# Standard-state terms of the cluster-continuum cycle

A cluster-continuum cycle expresses the solvation free energy of a solute X through that of a cluster $\mathrm{XS}_n$. In this cluster $n$ molecules of the solvent S are treated explicitly, and the rest of the liquid enters through the solvation free energy of the cluster. The binding free energy refers to gases at a standard pressure, the solvation free energies refer to equal concentrations in gas and liquid, and the solvent reacts at the concentration of the pure liquid. The standard-state terms join these three references.

## Conventions

The temperature $T$ and the pressure of the liquid are fixed, gases are ideal, and X is infinitely dilute. Free energies and chemical potentials are molar.

**Standard states.** The superscript $\circ$ denotes the ideal gas at $p^\circ$ = 1 atm. The superscript $*$ denotes the concentration $c^*$ = 1 mol/L. An ideal gas at this concentration has the pressure $c^*RT$. With $c_{\mathrm S}$ the concentration of the pure liquid solvent, two pure numbers are defined:

$$
\Gamma=\frac{c^*RT}{p^\circ},\qquad [\mathrm S]=\frac{c_{\mathrm S}}{c^*}. \tag{1}
$$

**Solvation free energy.** For any species B, $\Delta G^*_{\rm solv}(\mathrm B)$ is the free energy of transfer from the ideal gas to the liquid at equal concentration $c_{\mathrm B}$ in both phases. The chemical potential in the liquid is therefore

$$
\mu_{\mathrm B}=\mu^*_{\mathrm B}(\mathrm g)+RT\ln\frac{c_{\mathrm B}}{c^*}+\Delta G^*_{\rm solv}(\mathrm B). \tag{2}
$$

For the solvent and its clusters, the receiving liquid is the pure solvent. If X is an ion, X and $\mathrm{XS}_n$ carry the same charge, and their solvation free energies refer to the same zero of electric potential.

**Clusters.** An inner region of volume $v$ is attached to X. The solute counts as $\mathrm{XS}_n$ when precisely $n$ solvent molecules have their centres in this region. The concentration $c_{\mathrm X}$ includes all values of $n$, and $x_n$ is the fraction present as $\mathrm{XS}_n$. A second rule marks non-overlapping groups of $n$ solvent molecules as clusters $\mathrm S_n$, and $y_n$ is the fraction of the molecules of the liquid that belong to such groups. Thus

$$
c_{\mathrm{XS}_n}=x_n\,c_{\mathrm X},\qquad c_{\mathrm S_n}=\frac{y_n\,c_{\mathrm S}}{n}. \tag{3}
$$

The same definitions of the clusters apply in the gas. For $n=1$ every solvent molecule counts as a cluster, so that $y_1=1$.

**Binding free energies.** The monomer cycle uses the gas reaction $\mathrm X+n\,\mathrm S\to\mathrm{XS}_n$, with standard free energy $\Delta G^\circ_{\rm bind,M}$. The cluster cycle uses $\mathrm X+\mathrm S_n\to\mathrm{XS}_n$, with standard free energy $\Delta G^\circ_{\rm bind,C}$. Both are products minus reactants, with each gas at $p^\circ$.

## Statement

**Monomer cycle.** If all of the solute is present as $\mathrm{XS}_n$, so that $x_n=1$, then $\Delta G^*_{\rm solv}(\mathrm X)$ equals

$$
\begin{aligned}
G_{\rm M}(n)={}&\Delta G^\circ_{\rm bind,M}-nRT\ln\Gamma+\Delta G^*_{\rm solv}(\mathrm{XS}_n)\\
&-n\,\Delta G^*_{\rm solv}(\mathrm S)-nRT\ln[\mathrm S].
\end{aligned} \tag{4}
$$

**Cluster cycle.** If in addition the whole solvent is divided into clusters $\mathrm S_n$, so that $y_n=1$, then $\Delta G^*_{\rm solv}(\mathrm X)$ equals

$$
\begin{aligned}
G_{\rm C}(n)={}&\Delta G^\circ_{\rm bind,C}-RT\ln\Gamma+\Delta G^*_{\rm solv}(\mathrm{XS}_n)\\
&-\Delta G^*_{\rm solv}(\mathrm S_n)-RT\ln\frac{[\mathrm S]}{n}.
\end{aligned} \tag{5}
$$

**General populations.** For any nonzero $x_n$ and $y_n$,

$$
\Delta G^*_{\rm solv}(\mathrm X)=G_{\rm M}(n)+RT\ln x_n=G_{\rm C}(n)+RT\ln\frac{x_n}{y_n}. \tag{6}
$$

The standard-state terms in (4) and (5) add up to

$$
\sigma_{\rm M}=-nRT\ln\bigl(\Gamma[\mathrm S]\bigr),\qquad
\sigma_{\rm C}=-RT\ln\frac{\Gamma[\mathrm S]}{n}. \tag{7}
$$

The product $\Gamma[\mathrm S]=c_{\mathrm S}RT/p^\circ$ does not contain $c^*$. It is the ratio of the concentration of the liquid solvent to that of the standard gas. For $n=1$ the two cycles coincide.

### Values for fluoride in water

Let X be $\mathrm F^-$ and the clusters $\mathrm F^-(\mathrm H_2\mathrm O)_n$ with $n=1$ to $6$. The temperature is 298.15 K, and water is represented by a model solvent with an assumed concentration of 55.3 mol/L. The terms that contain $[\mathrm S]$ are those of this model. Then $RT$ = 0.5925 kcal/mol and $\Gamma$ = 24.47, which give

- $RT\ln\Gamma$ = 1.89 kcal/mol,
- $RT\ln[\mathrm S]$ = 2.38 kcal/mol,
- $RT\ln(\Gamma[\mathrm S])$ = 4.27 kcal/mol.

The table lists the terms in kcal/mol. The gas term of the cluster cycle is $-RT\ln\Gamma$ for every $n$ and is included in $\sigma_{\rm C}$.

| $n$ | $-nRT\ln\Gamma$ | $-nRT\ln[\mathrm S]$ | $\sigma_{\rm M}$ | $-RT\ln([\mathrm S]/n)$ | $\sigma_{\rm C}$ |
|---|---|---|---|---|---|
| 1 | -1.89 | -2.38 | -4.27 | -2.38 | -4.27 |
| 2 | -3.79 | -4.76 | -8.54 | -1.97 | -3.86 |
| 3 | -5.68 | -7.13 | -12.82 | -1.73 | -3.62 |
| 4 | -7.58 | -9.51 | -17.09 | -1.56 | -3.45 |
| 5 | -9.47 | -11.89 | -21.36 | -1.42 | -3.32 |
| 6 | -11.37 | -14.27 | -25.63 | -1.32 | -3.21 |

Leaving out the standard-state terms raises $G_{\rm M}$ by 4.27 kcal/mol for each explicit water molecule. For $\mathrm F^-(\mathrm H_2\mathrm O)_6$ the omission raises $G_{\rm M}$ by 25.6 kcal/mol and $G_{\rm C}$ by 3.2 kcal/mol.

### Consequences

**Dependence on cluster size.** Since $x_n\le1$, equation (6) makes $G_{\rm M}(n)$ an upper bound on $\Delta G^*_{\rm solv}(\mathrm X)$, and the lowest bound belongs to the most populated $n$. Solving (6) for $x_n$ and using $\sum_n x_n=1$ gives

$$
\Delta G^*_{\rm solv}(\mathrm X)=-RT\ln\sum_{n\ge0}e^{-G_{\rm M}(n)/RT}. \tag{8}
$$

The term $n=0$ describes X with an empty inner region and has zero binding free energy.

**Agreement of the cycles.** By Hess's law, $\Delta G^\circ_{\rm S}=\Delta G^\circ_{\rm bind,M}-\Delta G^\circ_{\rm bind,C}$ is the standard free energy of the gas reaction $n\,\mathrm S\to\mathrm S_n$. Equation (6) requires $G_{\rm M}-G_{\rm C}=-RT\ln y_n$. Subtracting (5) from (4) turns this into

$$
\begin{aligned}
&\Delta G^\circ_{\rm S}+\Delta G^*_{\rm solv}(\mathrm S_n)-n\,\Delta G^*_{\rm solv}(\mathrm S)\\
&\qquad=(n-1)RT\ln\bigl(\Gamma[\mathrm S]\bigr)+RT\ln n-RT\ln y_n .
\end{aligned} \tag{9}
$$

No property of the solute appears in (9). For six molecules of the model water, (4) and (5) give the same value when the left side equals 22.4 kcal/mol.

## First derivation: a closed thermodynamic cycle

Both cycles are cases of the reaction $\mathrm X+m\,\mathrm L\to\mathrm{XS}_n$. In the monomer cycle the ligand L is S and $m=n$. In the cluster cycle L is $\mathrm S_n$ and $m=1$. The method is to connect one initial and one final state by two paths and to equate the changes of Gibbs energy.

### Two elementary steps

At constant temperature $d\mu=V_{\rm m}\,dp$, and the molar volume of an ideal gas is $V_{\rm m}=RT/p$. Taking one mole of gas from concentration $c_1$ to $c_2$ therefore changes its Gibbs energy by

$$
\int_{c_1RT}^{c_2RT}\frac{RT}{p}\,dp=RT\ln\frac{c_2}{c_1}. \tag{10}
$$

The standard gas has the concentration $p^\circ/RT$. Bringing it to $c^*$ costs $RT\ln\Gamma$ per mole, whatever the species.

The second step is the reaction in the liquid. The Gibbs energy of a liquid in internal equilibrium is a function of the total amounts of X and S. Adding a small amount of $\mathrm{XS}_n$ changes these totals in the same way as adding that amount of X and $n$ times that amount of S. The same argument applies to $\mathrm S_n$. Hence

$$
\mu_{\mathrm{XS}_n}=\mu_{\mathrm X}+n\mu_{\mathrm S},\qquad \mu_{\mathrm S_n}=n\mu_{\mathrm S}. \tag{11}
$$

For either ligand it follows that $\mu_{\mathrm{XS}_n}-\mu_{\mathrm X}-m\mu_{\mathrm L}=0$. The reaction in the liquid thus has zero free energy when each species is at its equilibrium concentration, given by (3).

### The two paths

The initial state consists of one mole of X and $m$ moles of L as separate gases at $c^*$, together with a reservoir of the equilibrium solution. In the final state this material is dissolved in the reservoir as $\mathrm{XS}_n$. The limit of an infinite reservoir is taken, so that its concentrations stay fixed.

Path A forms the cluster in the gas and then dissolves it.

| Step | Change of Gibbs energy |
|---|---|
| Bring $1+m$ moles of reactants from $c^*$ to $p^\circ$ | $-(1+m)RT\ln\Gamma$ |
| Form the cluster at $p^\circ$ | $\Delta G^\circ_{\rm bind}$ |
| Bring one mole of cluster from $p^\circ$ to $c^*$ | $RT\ln\Gamma$ |
| Bring the cluster gas from $c^*$ to $x_nc_{\mathrm X}$ | $RT\ln(x_nc_{\mathrm X}/c^*)$ |
| Transfer it to the liquid at equal concentration | $\Delta G^*_{\rm solv}(\mathrm{XS}_n)$ |

The first three steps add up to the binding free energy in the concentration standard,

$$
\Delta G^*_{\rm bind}=\Delta G^\circ_{\rm bind}-mRT\ln\Gamma . \tag{12}
$$

The coefficient $-m$ is the change in the number of moles of gas. The whole path gives

$$
\Delta G_{\rm A}=\Delta G^\circ_{\rm bind}-mRT\ln\Gamma+RT\ln\frac{x_nc_{\mathrm X}}{c^*}+\Delta G^*_{\rm solv}(\mathrm{XS}_n).
$$

Path B dissolves the reactants and then forms the cluster in the liquid, where the ligand has the concentration $c_{\mathrm L}$.

| Step | Change of Gibbs energy |
|---|---|
| Bring gaseous X from $c^*$ to $c_{\mathrm X}$ | $RT\ln(c_{\mathrm X}/c^*)$ |
| Transfer X at equal concentration | $\Delta G^*_{\rm solv}(\mathrm X)$ |
| Bring $m$ moles of gaseous L from $c^*$ to $c_{\mathrm L}$ | $mRT\ln(c_{\mathrm L}/c^*)$ |
| Transfer L at equal concentration | $m\,\Delta G^*_{\rm solv}(\mathrm L)$ |
| Form the cluster in the liquid, by (11) | $0$ |

Its total is

$$
\Delta G_{\rm B}=RT\ln\frac{c_{\mathrm X}}{c^*}+\Delta G^*_{\rm solv}(\mathrm X)+mRT\ln\frac{c_{\mathrm L}}{c^*}+m\,\Delta G^*_{\rm solv}(\mathrm L).
$$

### Closing the cycle

The Gibbs energy is a state function, so $\Delta G_{\rm A}=\Delta G_{\rm B}$. The term $RT\ln(c_{\mathrm X}/c^*)$ occurs on both sides and cancels, leaving

$$
\begin{aligned}
\Delta G^*_{\rm solv}(\mathrm X)={}&\Delta G^\circ_{\rm bind}-mRT\ln\Gamma+\Delta G^*_{\rm solv}(\mathrm{XS}_n)\\
&-m\,\Delta G^*_{\rm solv}(\mathrm L)-mRT\ln\frac{c_{\mathrm L}}{c^*}+RT\ln x_n .
\end{aligned} \tag{13}
$$

For the monomer cycle, $m=n$ and $c_{\mathrm L}/c^*=[\mathrm S]$, and the right side is $G_{\rm M}(n)+RT\ln x_n$. For the cluster cycle, $m=1$ and $c_{\mathrm L}/c^*=y_n[\mathrm S]/n$ by (3). The ligand term then splits into $-RT\ln([\mathrm S]/n)-RT\ln y_n$, and the right side is $G_{\rm C}(n)+RT\ln(x_n/y_n)$. This proves (6). Setting the fractions equal to one gives the statements for (4) and (5).

## Second derivation: sorting the configuration integral

This route starts from the partition function of the liquid and sorts its configurations by the number of solvent molecules next to the solute. It uses neither a cycle nor the equilibrium conditions (11).

### Ensemble and insertion factors

The molecules are rigid and obey classical statistics. The label $i$ stands for the position and orientation of solvent molecule $i$, and $di$ is the volume element times an orientation element normalised to one. The potential energy $U$ vanishes for separated molecules and may contain many-body terms. Let $\beta=1/k_{\rm B}T$, and let $\rho_{\mathrm B}=N_{\rm A}c_{\mathrm B}$ be a number density.

If $q_{\mathrm B}$ is the partition function per unit volume of one isolated B, the ideal gas has $\mu_{\mathrm B}=RT\ln(\rho_{\mathrm B}/q_{\mathrm B})$. With the activity $z_{\mathrm B}=q_{\mathrm B}e^{\mu_{\mathrm B}/RT}$, definition (2) reads

$$
\rho_{\mathrm B}=z_{\mathrm B}W_{\mathrm B},\qquad W_{\mathrm B}=e^{-\Delta G^*_{\rm solv}(\mathrm B)/RT}. \tag{14}
$$

The pure solvent in a macroscopic volume $V$ has the grand partition function

$$
\Xi=\sum_{N\ge0}\frac{z_{\mathrm S}^N}{N!}\int e^{-\beta U(1,\dots,N)}\,d1\cdots dN .
$$

An average in this ensemble is written $\langle\cdots\rangle_0$. To obtain the density at a point, any one of the $N$ molecules is placed there. Because $N/N!=1/(N-1)!$, the other molecules again form the pure-solvent ensemble, and one factor $z_{\mathrm S}$ is left over. Thus $\rho_{\mathrm S}=z_{\mathrm S}\langle e^{-\beta\Delta U}\rangle_0$, where $\Delta U$ is the energy of interaction of the added molecule with the rest. Comparison with (14) gives Widom's insertion formula, $W_{\mathrm S}=\langle e^{-\beta\Delta U}\rangle_0$.

Let $\Xi_{\mathrm X}$ be the same sum as $\Xi$ with one X held at the origin. To first order in $z_{\mathrm X}$ the grand partition function of the solution is $\Xi+z_{\mathrm X}V\Xi_{\mathrm X}$. At infinite dilution this gives $\rho_{\mathrm X}=z_{\mathrm X}\Xi_{\mathrm X}/\Xi$, so that

$$
W_{\mathrm X}=\frac{\Xi_{\mathrm X}}{\Xi}. \tag{15}
$$

### Sorting by occupation of the inner region

Let $\theta_i$ be 1 if molecule $i$ lies in the inner region and 0 otherwise. The configurations with precisely $n$ molecules inside contribute the fraction $x_n$ of $\Xi_{\mathrm X}$. These molecules can be chosen in $\binom Nn$ equivalent ways, and therefore

$$
x_n\Xi_{\mathrm X}=\sum_{N\ge n}\frac{z_{\mathrm S}^N}{N!}\binom Nn\int e^{-\beta U(\mathrm X,1,\dots,N)}\prod_{i\le n}\theta_i\prod_{j>n}(1-\theta_j)\,d1\cdots dN .
$$

With $N'=N-n$ outer molecules the weight factorises:

$$
\frac{z_{\mathrm S}^N}{N!}\binom Nn=\frac{z_{\mathrm S}^n}{n!}\,\frac{z_{\mathrm S}^{N'}}{N'!}. \tag{16}
$$

Write the energy as the sum of $U(\mathrm X,1,\dots,n)$ for the isolated cluster, the energy of the outer molecules among themselves, and a remainder $\Delta U$. The sum over $N'$ then yields $\Xi$ times a pure-solvent average. Division by $\Xi$ and use of (15) give

$$
x_nW_{\mathrm X}=z_{\mathrm S}^nK_nW_{\mathrm{XS}_n}, \tag{17}
$$

with

$$
\begin{aligned}
K_n&=\frac1{n!}\int_v e^{-\beta U(\mathrm X,1,\dots,n)}\,d1\cdots dn,\\
W_{\mathrm{XS}_n}&=\Bigl\langle\!\Bigl\langle e^{-\beta\Delta U}\prod_{j>n}(1-\theta_j)\Bigr\rangle\!\Bigr\rangle .
\end{aligned} \tag{18}
$$

The double bracket averages over the pure solvent and over the Boltzmann distribution of the isolated cluster. It is the insertion factor of the cluster, treated as one flexible molecule whose inner region is closed to further solvent. This identifies it with $e^{-\Delta G^*_{\rm solv}(\mathrm{XS}_n)/RT}$.

### The monomer form

In the partition function of the isolated cluster, the momentum and internal factors are those of its constituents, the position of X gives the volume, and the relative coordinates give $K_n$. Hence $q_{\mathrm{XS}_n}=q_{\mathrm X}q_{\mathrm S}^nK_n$. Each standard gas has the density $\rho^\circ=p^\circ/k_{\rm B}T$ and the chemical potential $RT\ln(\rho^\circ/q_{\mathrm B})$. In the difference between products and reactants, $q_{\mathrm X}$ and $q_{\mathrm S}$ cancel:

$$
\Delta G^\circ_{\rm bind,M}=-RT\ln\bigl[K_n(\rho^\circ)^n\bigr]. \tag{19}
$$

Insert $z_{\mathrm S}=\rho_{\mathrm S}/W_{\mathrm S}$ into (17), and multiply and divide by $(\rho^\circ)^n$:

$$
x_nW_{\mathrm X}=\bigl[K_n(\rho^\circ)^n\bigr]\left(\frac{\rho_{\mathrm S}}{\rho^\circ}\right)^{n}\frac{W_{\mathrm{XS}_n}}{W_{\mathrm S}^{\,n}}. \tag{20}
$$

The density ratio is $\rho_{\mathrm S}/\rho^\circ=c_{\mathrm S}RT/p^\circ=\Gamma[\mathrm S]$. Taking $-RT\ln$ of (20) gives $\Delta G^*_{\rm solv}(\mathrm X)-RT\ln x_n=G_{\rm M}(n)$, which is the first equality of (6). Since $\rho^\circ$ cancels from (20), a change of standard pressure shifts the binding free energy and $\sigma_{\rm M}$ by opposite amounts.

### The cluster form

Let the rule that marks molecules $1,\dots,n$ as a cluster $\mathrm S_n$ be a product $hb$ of two indicators, each 0 or 1. The factor $h$ states whether these molecules, taken alone, form a cluster. The factor $b$ states whether the other molecules leave that assignment in force, and it equals 1 when there are none. The rule treats all molecules alike.

The mean number of clusters is the ensemble average of $hb$ summed over all $\binom Nn$ groups. Applying (16) and splitting the energy as before gives the density

$$
\rho_{\mathrm S_n}=z_{\mathrm S}^nJ_nW_{\mathrm S_n}, \tag{21}
$$

where

$$
J_n=\frac1{n!\,V}\int h\,e^{-\beta U(1,\dots,n)}\,d1\cdots dn,\qquad
W_{\mathrm S_n}=\bigl\langle\!\bigl\langle b\,e^{-\beta\Delta U}\bigr\rangle\!\bigr\rangle .
$$

Here $W_{\mathrm S_n}$ is the insertion factor of the solvent cluster. The isolated cluster has $q_{\mathrm S_n}=q_{\mathrm S}^nJ_n$, and the argument that led to (19) now gives

$$
\Delta G^\circ_{\rm bind,C}=-RT\ln\frac{K_n\rho^\circ}{J_n}. \tag{22}
$$

Because the clusters do not overlap, $\rho_{\mathrm S_n}=y_n\rho_{\mathrm S}/n$. Eliminating $z_{\mathrm S}^n$ between (17) and (21) yields

$$
\frac{x_n}{y_n}\,W_{\mathrm X}=\frac{K_n\rho^\circ}{J_n}\;\frac{\rho_{\mathrm S}}{n\rho^\circ}\;\frac{W_{\mathrm{XS}_n}}{W_{\mathrm S_n}}. \tag{23}
$$

Taking $-RT\ln$ gives $\Delta G^*_{\rm solv}(\mathrm X)-RT\ln(x_n/y_n)=G_{\rm C}(n)$, the second equality of (6). The divisor $n$ in (5) comes from counting $n$ molecules per cluster. The permutation factors $1/n!$ are contained in $K_n$ and $J_n$, and they cancel in (22).

Finally, multiply (17) by $z_{\mathrm X}$ and compare it and (21) with (14). This gives $z_{\mathrm{XS}_n}=z_{\mathrm X}z_{\mathrm S}^nK_n$ and $z_{\mathrm S_n}=z_{\mathrm S}^nJ_n$, which are the conditions (11) written for activities. The insertion factors therefore define the same solvation free energies as the transfers of the first derivation.

### A solvable case

Take solvent molecules that do not interact with one another, and let X lower the molar energy of each molecule in its inner region by $\varepsilon$. Put $a=\rho_{\mathrm S}v$ and $\lambda=a\,e^{\varepsilon/RT}$. The number $k$ of molecules in a volume $v$ of pure solvent has a Poisson distribution of mean $a$, so direct insertion of X gives

$$
W_{\mathrm X}=\sum_{k\ge0}e^{-a}\frac{a^k}{k!}\,e^{k\varepsilon/RT}=e^{\lambda-a},\qquad
\Delta G^*_{\rm solv}(\mathrm X)=RT(a-\lambda). \tag{24}
$$

For $n\ge2$, divide space into fixed cells of volume $v$ and call the contents of a cell with precisely $n$ molecules a cluster $\mathrm S_n$. Then $W_{\mathrm S}=1$, and both cluster insertion factors equal $e^{-a}$, the probability that a volume $v$ is empty. The integrals and populations are

$$
K_n=\frac{(v\,e^{\varepsilon/RT})^n}{n!},\quad J_n=\frac{v^{n-1}}{n!},\quad
x_n=\frac{e^{-\lambda}\lambda^n}{n!},\quad y_n=\frac{e^{-a}a^{n-1}}{(n-1)!}.
$$

Equations (4) and (5) become

$$
G_{\rm M}=RT\left(a-\ln\frac{\lambda^n}{n!}\right),\qquad
G_{\rm C}=-RT\ln\frac{a\,e^{n\varepsilon/RT}}{n}.
$$

The monomer result $G_{\rm M}$ stays above the exact value (24) and comes closest to it at the most populated size, $n=4$, whereas $G_{\rm C}$ is no bound and falls through the exact value between $n=3$ and $n=4$. The curves continue both formulas between whole numbers $n$, at $T$ = 298.15 K and with the assumed values $c_{\mathrm S}$ = 55.3 mol/L, $v$ = 0.03 nm³ and $\varepsilon/RT$ = 1.5.

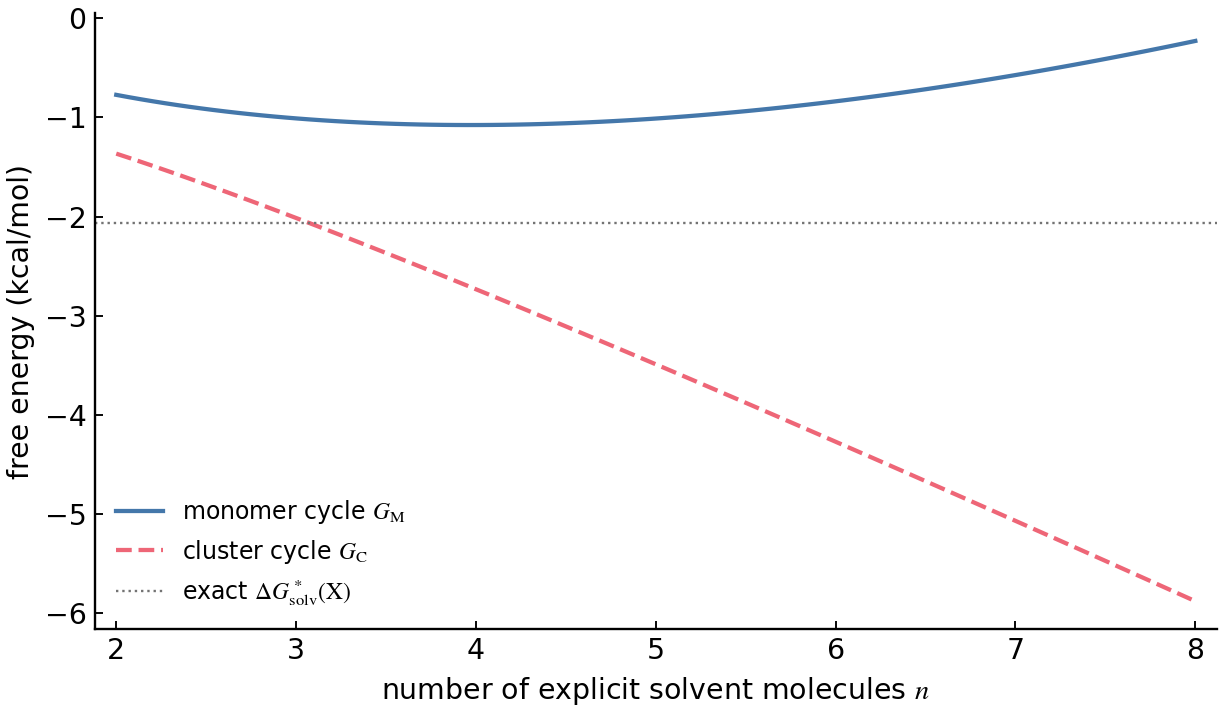

Adding the population terms of (6) gives $RT(a-\lambda)$ in both cases, independently of $n$. With the assumed values $v$ = 0.03 nm³ and $\varepsilon/RT$ = 1.5, and the temperature and solvent concentration used above, (24) gives -2.06 kcal/mol for this model. The two cycles at $n=4$ reach that value as follows, in kcal/mol.

| Contribution | Monomer cycle | Cluster cycle |
|---|---|---|
| Binding at $p^\circ$ | 15.42 | 0.72 |
| Solvation of cluster minus ligands | 0.59 | 0 |
| Standard-state terms (7) | -17.09 | -3.45 |
| Population term of (6) | -0.98 | 0.67 |
| Sum | -2.06 | -2.06 |

## What each route assumes

**Both routes** take ideal gases as the reference, an infinitely dilute solute, and a liquid in equilibrium. They use the equal-concentration definition (2) for every species, the solvent included, and one definition of each cluster in both phases. For an ion of molar charge $Q$, a shift $\phi$ of the potential of the liquid adds $Q\phi$ to the solvation free energies of both X and $\mathrm{XS}_n$. Equation (6) is unchanged by this shift, so the result for X has the zero of potential that was used for the cluster.

**The thermodynamic route** assumes that each cluster can be treated as a species with a concentration and a chemical potential, and that the Gibbs energy of the liquid is fixed by the total amounts of X and S. It makes no premise about the form of the interactions or about classical or quantum motion. The solvation free energies and the fractions $x_n$ and $y_n$ enter it as given quantities.

**The statistical route** assumes rigid molecules with classical translation and rotation, internal partition functions unaffected by the surroundings, and a macroscopic volume. It needs the cluster rules as explicit functions of the coordinates, but it does not need pairwise additive forces. From these premises it derives the equilibrium conditions (11) and expresses each binding free energy, solvation free energy and population as an integral over configurations.

**The reduction to (4) and (5)** rests on further premises that neither route supplies. The monomer cycle takes $x_n=1$, which can hold for at most one $n$ with a given inner region. The cluster cycle takes $y_n=1$ as well, which assigns the concentration $c_{\mathrm S}/n$ to the solvent clusters. Evaluating either cycle with a continuum model adds the premise that the model yields the solvation free energies defined by (2), with the inner region of $\mathrm{XS}_n$ closed to further solvent as in (18). The standard-state terms (7) are independent of that model, since they are fixed by $T$, $p^\circ$, $c_{\mathrm S}$ and $n$.